\subsection*{A wrong attempt: maximum hardness from symmetry}

The following argument is wrong. It concludes that every symmetry-breaking distortion of planar ammonia must lower the hardness.

Clamp nuclei of charge $Z_A$ at $\mathbf R_A$, and use atomic units in the general formulas. Let the ground states with $M=N-1,N,N+1$ electrons be bound and non-degenerate apart from spin, with total energies $E_M$ and densities $\rho_M$. Define the chemical potential, hardness, Fukui function and dual descriptor by
\begin{align}
\mu&=\tfrac12(E_{N+1}-E_{N-1}), & \eta&=E_{N+1}+E_{N-1}-2E_N,\\
f&=\tfrac12(\rho_{N+1}-\rho_{N-1}), & f^{(2)}&=\rho_{N+1}+\rho_{N-1}-2\rho_N .
\end{align}
Apply the Hellmann--Feynman theorem to each force $\mathbf F_A=-\partial E_M/\partial\mathbf R_A$, with the external potential $v=-\sum_A Z_A/|\mathbf r-\mathbf R_A|$. The nuclear repulsion cancels in the differences. With $\partial/\partial N$ read as a central difference, the nuclear Fukui function and the hardness gradient are
\begin{align}
\left(\frac{\partial\mathbf F_A}{\partial N}\right)_v=-\frac{\partial\mu}{\partial\mathbf R_A}
&=Z_A\int f(\mathbf r)\,\frac{\mathbf r-\mathbf R_A}{|\mathbf r-\mathbf R_A|^3}\,d\mathbf r,\\
\frac{\partial\eta}{\partial\mathbf R_A}
&=-Z_A\int f^{(2)}(\mathbf r)\,\frac{\mathbf r-\mathbf R_A}{|\mathbf r-\mathbf R_A|^3}\,d\mathbf r .
\end{align}
Non-degenerate states have totally symmetric densities, so $f$ and $f^{(2)}$ are totally symmetric, whereas $\partial v/\partial Q$ transforms like the mode $Q$. For a non-totally-symmetric mode, at $Q=0$,
\begin{equation}
\frac{\partial\mu}{\partial Q}=\int f\,\frac{\partial v}{\partial Q}\,d\mathbf r=0,\qquad
\frac{\partial\eta}{\partial Q}=\int f^{(2)}\,\frac{\partial v}{\partial Q}\,d\mathbf r=0 .
\label{eq:stationary}
\end{equation}
The attempt takes this for a proof of the maximum-hardness principle:
\begin{equation}
\eta(Q)<\eta(0)\quad\text{for small }Q\neq0\qquad\text{(wrong)}.
\label{eq:wrong}
\end{equation}
For planar NH$_3$, of symmetry $D_{3h}$, the umbrella mode ($a_2''$) and the $e'$ modes are non-totally-symmetric. The wrong answer is that all of them soften the molecule.

\subsection*{The symptom and the faulty line}

The symmetry argument applies equally to $-\eta$. It would make the same geometry a strict maximum of both $\eta$ and $-\eta$, a contradiction.

The faulty line is Eq.~\eqref{eq:wrong}. Equation~\eqref{eq:stationary} establishes a stationary point and leaves the signs of the curvatures open.

\subsection*{The mended derivation}

Second-order perturbation theory in $Q$ gives $\partial^2E_M/\partial Q^2=K_M-P_M$, where
\begin{equation}
K_M=\langle M,0|\partial_Q^2\hat H|M,0\rangle,\qquad
P_M=2\sum_{n>0}\frac{|\langle M,n|\partial_Q\hat H|M,0\rangle|^2}{E_{M,n}-E_M}\ge0 .
\end{equation}
Here $\hat H$ includes the nuclear repulsion, $n$ runs over the excited states, continuum included, and $P_M$ is the pseudo-Jahn--Teller term. Hence
\begin{equation}
\frac{\partial^2\eta}{\partial Q^2}=(K_{N+1}+K_{N-1}-2K_N)+2P_N-P_{N+1}-P_{N-1}.
\label{eq:curvature}
\end{equation}
Pseudo-Jahn--Teller softening of the $N$-electron state enters with a positive sign. The hardness has a maximum along $Q$ if this sum is negative and a minimum if it is positive.

To evaluate it, take a model of ammonia with $N=2$ independent active electrons and four orbitals: a lone pair $a_2''$ at zero energy, an empty $a_1'$ orbital at $\Delta>0$, and an empty $e'$ pair at $\Delta+D$, with $D>0$. Let $q$ be the height of nitrogen above the hydrogen plane and $(x,y)$ one pair of $e'$ coordinates. Assume the one-electron Hamiltonian
\begin{equation}
h=\begin{pmatrix}
0&\lambda q&0&0\\
\lambda q&\Delta&gx&gy\\
0&gx&\Delta+D&0\\
0&gy&0&\Delta+D
\end{pmatrix},
\end{equation}
and let $E_M$ be the sum of the occupied levels plus $\tfrac12k(q^2+x^2+y^2)$. The two lowest levels then give $\eta=\varepsilon_2-\varepsilon_1$. At $x=y=0$, provided $\varepsilon_2<\Delta+D$,
\begin{equation}
\varepsilon_{1,2}=\tfrac12(\Delta\mp\eta),\qquad \eta=\sqrt{\Delta^2+4\lambda^2q^2}.
\label{eq:gap}
\end{equation}
For the umbrella mode at $q=0$, $K_M=k$, $P_N=4\lambda^2/\Delta$ and $P_{N\pm1}=2\lambda^2/\Delta$. Equation~\eqref{eq:curvature} gives $\partial_q^2\eta=4\lambda^2/\Delta>0$: a minimum.

Levels 1 and 2 contain the $a_1'$ orbital with weights $\tfrac12(1\mp\Delta/\eta)$. Their second-order repulsion from the $e'$ pair gives, at $x=y=0$,
\begin{equation}
\partial_x^2\eta=\partial_y^2\eta=-g^2\left[\frac{1+\Delta/\eta}{\Delta+D-\varepsilon_2}-\frac{1-\Delta/\eta}{\Delta+D-\varepsilon_1}\right]<0,
\label{eq:emode}
\end{equation}
which is $-2g^2/D$ at $q=0$. The planar geometry is therefore a saddle point of $\eta$. The negative sign depends on the level order: with a filled $e'$ pair at $-D$ and $N=6$, the same symmetry gives the planar curvature $+2g^2/(\Delta+D)$.

\subsection*{Size of the error}

Assume $\Delta=8$~eV, $D=4$~eV, $\lambda=8$~eV/\AA, $g=3$~eV/\AA{} and $k=25$~eV/\AA$^2$; the results belong to the two-electron model. Along the umbrella coordinate $E_N=\Delta-\eta+\tfrac12kq^2$. Since $4\lambda^2>k\Delta$, the plane is unstable, and $\partial_qE_N=0$ gives pyramidal minima at $\pm q_0$ with
\begin{equation}
\eta_0=\frac{4\lambda^2}{k},\qquad q_0=\frac{\sqrt{\eta_0^2-\Delta^2}}{2\lambda}=0.399~\text{\AA}.
\end{equation}
Equations~\eqref{eq:gap} and \eqref{eq:emode} yield:
\begin{center}
\begin{tabular}{lcc}
 & planar, $D_{3h}$ & pyramidal, $C_{3v}$\\
\hline
$\eta$ (eV) & 8.00 & 10.24\\
$\partial_q\eta$ (eV/\AA) & 0 & 9.99\\
$\partial_x\eta$ (eV/\AA) & 0 & 0\\
$\partial_x^2\eta$ (eV/\AA$^2$) & −4.50 & −5.42
\end{tabular}
\end{center}
At the pyramid the $e$ modes still leave $\eta$ stationary. The umbrella mode is now totally symmetric, so Eq.~\eqref{eq:stationary} does not apply to it, and its slope is $\partial_q\eta=kq_0$.

Does every distortion of the planar molecule lower the hardness? The plot shows $\eta=\varepsilon_2-\varepsilon_1$ along $q$ and along $x$, each with the other coordinates at zero, for $\Delta=8$~eV, $D=4$~eV, $\lambda=8$~eV/\AA{} and $g=3$~eV/\AA. Both curves are flat at the planar geometry, as symmetry requires, but only the $e'$ curve bends down: the umbrella curve bends up and reaches 10.24~eV at the pyramidal energy minima $\pm q_0$.

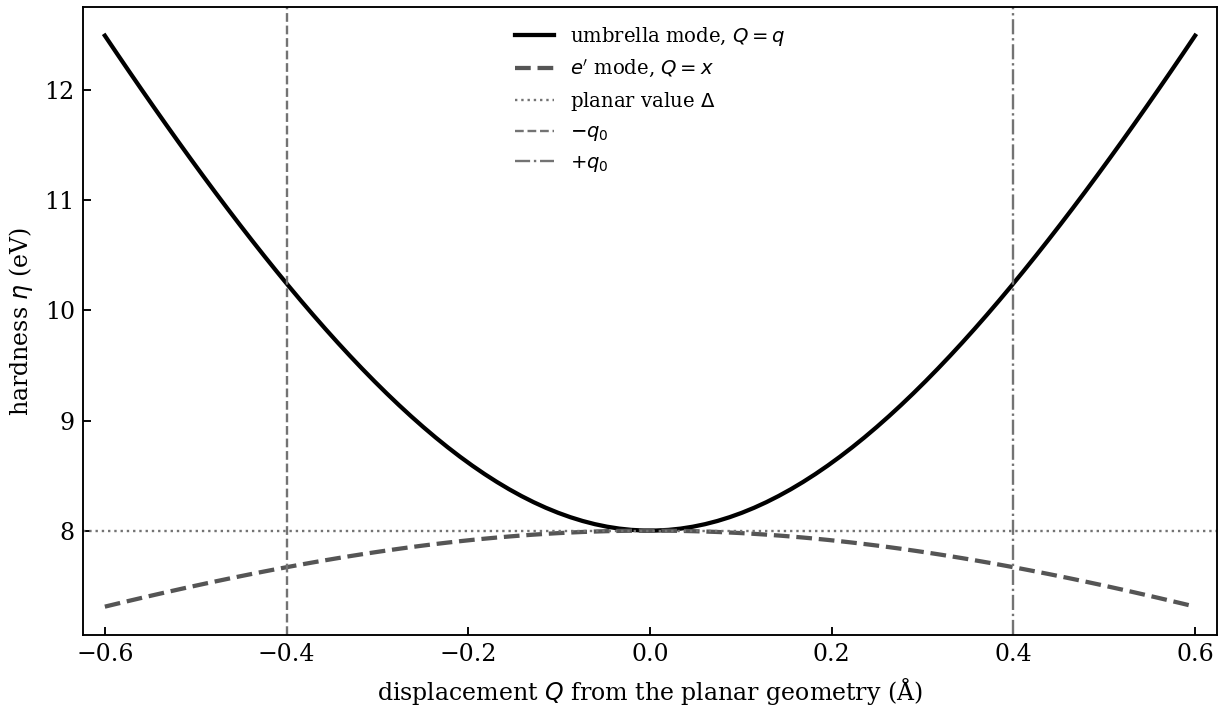

The attempt has the right sign for the model's $e$ modes and the wrong sign for the umbrella. It excludes a positive planar curvature, whereas $\partial_q^2\eta=+32$~eV/\AA$^2$. It predicts softening on leaving the plane, whereas the hardness rises monotonically up to the pyramid, by 2.24 eV, or 28\%.